# How transverse thermal resistance slows the decay along a fin

Far from its base, a fin cooled equally on both faces is hotter in its middle plane than at its faces. The one-dimensional fin equation leaves this difference out. This guide finds the resulting first-order error in the decay rate. At each **Predict** prompt, write down your answer before reading on.

## Premises and conventions

- The fin fills $x>0$, $-b<y<b$, where $b=t/2$ is half its thickness $t$. It is semi-infinite in $x$, and nothing varies in the third direction.
- The state is steady, there is no heat source inside, and the conductivity $k$ is uniform and isotropic.
- Both faces lose heat to a coolant of uniform temperature $T_\infty$ with the same constant heat transfer coefficient $h>0$.
- The excess temperature is $\theta(x,y)=T(x,y)-T_\infty$. At the base, $\theta(0,y)=f(y)$ with $f>0$. Far from the base, $\theta\to0$.

The Biot number is defined with the half-thickness:

$$\mathrm{Bi}=\frac{hb}{k}=\frac{ht}{2k}.$$

Fourier's law and energy conservation give

$$\frac{\partial^2\theta}{\partial x^2}+\frac{\partial^2\theta}{\partial y^2}=0,\qquad
\mp k\frac{\partial\theta}{\partial y}=h\theta\quad\text{at } y=\pm b .$$

The sign $\mp$ makes the left side the heat flux leaving the fin at each face.

## Step 1: What the fin equation assumes

Let $\bar\theta(x)$ be the average of $\theta$ over the thickness. Take a field symmetric in $y$, with face value $\theta_s(x)$. Integrating the heat equation from $-b$ to $b$ gives

$$2b\,\frac{d^2\bar\theta}{dx^2}+\left[\frac{\partial\theta}{\partial y}\right]_{-b}^{b}=0 .$$

The face conditions make the bracket equal to $-2h\theta_s/k$. Therefore

$$\frac{d^2\bar\theta}{dx^2}=\frac{h}{kb}\,\theta_s .$$

This equation contains two unknown functions. The fin equation closes it by setting $\theta_s=\bar\theta$. Its decaying solution is then $\bar\theta\propto e^{-m_0x}$ with

$$m_0=\sqrt{\frac{h}{kb}}=\sqrt{\frac{2h}{kt}} .$$

**Predict:** Far from the base, the faces are cooler than the average. Will the two-dimensional decay rate $m$ be larger or smaller than $m_0$?

A cooler face loses less heat for the same average temperature, which points to $m<m_0$. Steps 2 and 3 prove this and supply the amount.

## Step 2: Find the slowest two-dimensional mode

Try $\theta=Y(y)e^{-\lambda x}$. The heat equation becomes

$$Y''=-\lambda^2Y,\qquad \mp kY'=hY\quad\text{at }y=\pm b .$$

This is a regular Sturm–Liouville problem with eigenvalue $\mu=\lambda^2$. To find the sign of $\mu$, multiply $-Y''=\mu Y$ by $Y$ and integrate by parts:

$$\mu\int_{-b}^{b}Y^2\,dy=\int_{-b}^{b}(Y')^2\,dy+\frac hk\left[Y(b)^2+Y(-b)^2\right].$$

The right side is positive for every nonzero $Y$: it could vanish only for a constant $Y$ that is zero at the faces. Hence $\mu>0$, and $\lambda=\sqrt\mu$ is real and positive for a mode that decays along $x$.

The problem is symmetric in $y$, so its modes can be taken as even or odd. Write $z=\lambda b$.

**Predict:** What condition on $z$ follows from the even function $Y=\cos(\lambda y)$?

At $y=b$ the face condition reads $k\lambda\sin z=h\cos z$. Multiplying by $b/(k\cos z)$ gives

$$\boxed{z\tan z=\mathrm{Bi}}$$

The division is allowed: if $\cos z$ were zero, the face condition would also require $\sin z=0$, which is impossible.

On $0<z<\pi/2$, the function $z\tan z$ rises continuously from $0$ to infinity. It therefore takes the value $\mathrm{Bi}$ once there. Call this root $z_1$. All other positive even roots lie above $\pi$, because $\tan z$ must be positive.

The odd function $Y=\sin(\lambda y)$ requires $z\cot z=-\mathrm{Bi}$. Then $\cot z<0$, so every odd root lies above $\pi/2$. The smallest decay rate of all modes is thus

$$m=\frac{z_1}{b}=\frac{2z_1}{t}.$$

Does the base excite this mode? By the Sturm–Liouville theorem, the modes are orthogonal and complete, so $f$ can be expanded in them. The coefficient of the slowest mode is

$$c_1=\frac{\int_{-b}^{b}f(y)\cos(my)\,dy}{\int_{-b}^{b}\cos^2(my)\,dy}.$$

Since $mb=z_1<\pi/2$, the cosine is positive throughout the fin. With $f>0$, this gives $c_1>0$. All other modes decay faster, so far from the base $\theta$ approaches $c_1\cos(my)e^{-mx}$. The rate $m$ is therefore the decay rate of the long fin.

## Step 3: Compare the two rates

From here on, $z$ means $z_1$. Since $m_0^2b^2=hb/k=\mathrm{Bi}$ and $m^2b^2=z^2$,

$$\frac{m^2}{m_0^2}=\frac{z^2}{\mathrm{Bi}}=\frac{z}{\tan z}.$$

For $0<z<\pi/2$ we have $\tan z>z$. Hence $m<m_0$ for every $\mathrm{Bi}>0$, as predicted.

The same ratio has a direct thermal meaning. In the slowest mode, the average of $\cos(my)$ over the thickness is $\sin z/z$, while its face value is $\cos z$. Thus

$$\frac{\theta_s}{\bar\theta}=\frac{z\cos z}{\sin z}=\frac{z}{\tan z}=\frac{m^2}{m_0^2}.$$

The squared decay rate is reduced by the factor by which the face is cooler than the average.

## Step 4: Expand for small Biot number

Dividing the series of sine and cosine gives

$$\tan z=\frac{z-z^3/6+\cdots}{1-z^2/2+\cdots}
=z+\left(\frac12-\frac16\right)z^3+\cdots
=z+\frac{z^3}{3}+O(z^5).$$

With $u=z^2$, the mode condition becomes

$$\mathrm{Bi}=u+\frac{u^2}{3}+O(u^3).$$

The function $z\tan z$ is even and analytic near $z=0$, so it is an analytic function of $u$. Its derivative with respect to $u$ is $1$ at $u=0$. The series can therefore be inverted near zero, with

$$u=\mathrm{Bi}+a\,\mathrm{Bi}^2+O(\mathrm{Bi}^3).$$

**Predict:** Which value of $a$ cancels the second-order term?

Substitution gives

$$\mathrm{Bi}=\mathrm{Bi}+\left(a+\frac13\right)\mathrm{Bi}^2+O(\mathrm{Bi}^3),$$

so $a=-1/3$. It follows that

$$\frac{m^2}{m_0^2}=\frac{u}{\mathrm{Bi}}=1-\frac{\mathrm{Bi}}3+O(\mathrm{Bi}^2).$$

**Predict:** What happens to the coefficient $1/3$ when you take the square root?

Because $\sqrt{1+\epsilon}=1+\epsilon/2+O(\epsilon^2)$, it is halved:

$$\boxed{m=\sqrt{\frac{2h}{kt}}\left[1-\frac{\mathrm{Bi}}6+O(\mathrm{Bi}^2)\right],\qquad \mathrm{Bi}=\frac{ht}{2k}}$$

Taking the reciprocal of the bracket gives the relative overestimate made by the fin equation:

$$\frac{m_0-m}{m}=\frac{m_0}{m}-1=\frac{\mathrm{Bi}}6+O(\mathrm{Bi}^2).$$

## Numerical illustration: a thick metal fin in water

Consider a model metal fin of thickness 6 mm in a strong water flow. Its conductivity is assumed to be 200 W/(m K), and the heat transfer coefficient is assumed to be 2 × 10⁴ W/(m² K). The results below belong to this model.

The Biot number is

$$\mathrm{Bi}=\frac{ht}{2k},$$

which evaluates to 0.300.

**Predict:** By what percentage does the fin equation overestimate the decay rate?

The first-order answer, $\mathrm{Bi}/6$, is 5 %. For comparison, solving $z\tan z=\mathrm{Bi}$ numerically gives $z_1$ = 0.5218, and $m=2z_1/t$ follows. The three decay rates and their decay lengths are:

| Calculation | Decay rate (1/m) | Decay length (mm) |
|---|---:|---:|
| Fin equation, $m_0$ | 183 | 5.48 |
| First-order correction, $m_0(1-\mathrm{Bi}/6)$ | 173 | 5.77 |
| Root of $z\tan z=\mathrm{Bi}$ | 174 | 5.75 |

With the numerical root, the overestimate $m_0/m-1$ is 4.97 %. The first-order correction brings the calculated decay rate to within 0.28 % of the two-dimensional value for this model fin.

Step 4, the expansion for small Biot number, is illustrated by plotting $m/m_0$ against $\mathrm{Bi}$, both from the root of $z\tan z=\mathrm{Bi}$ and to first order; this ratio depends on no other parameter. At the model fin's $\mathrm{Bi}$ = 0.300 the two curves nearly coincide, clearly below the fin equation's constant value of 1. At larger $\mathrm{Bi}$ the first-order line falls increasingly below the two-dimensional result, so it then corrects too much.

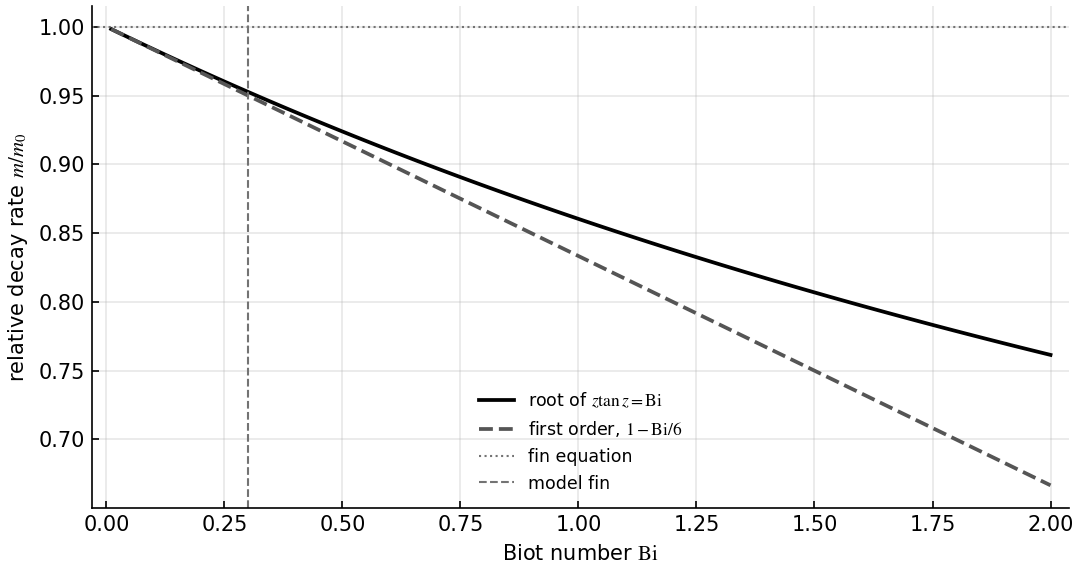

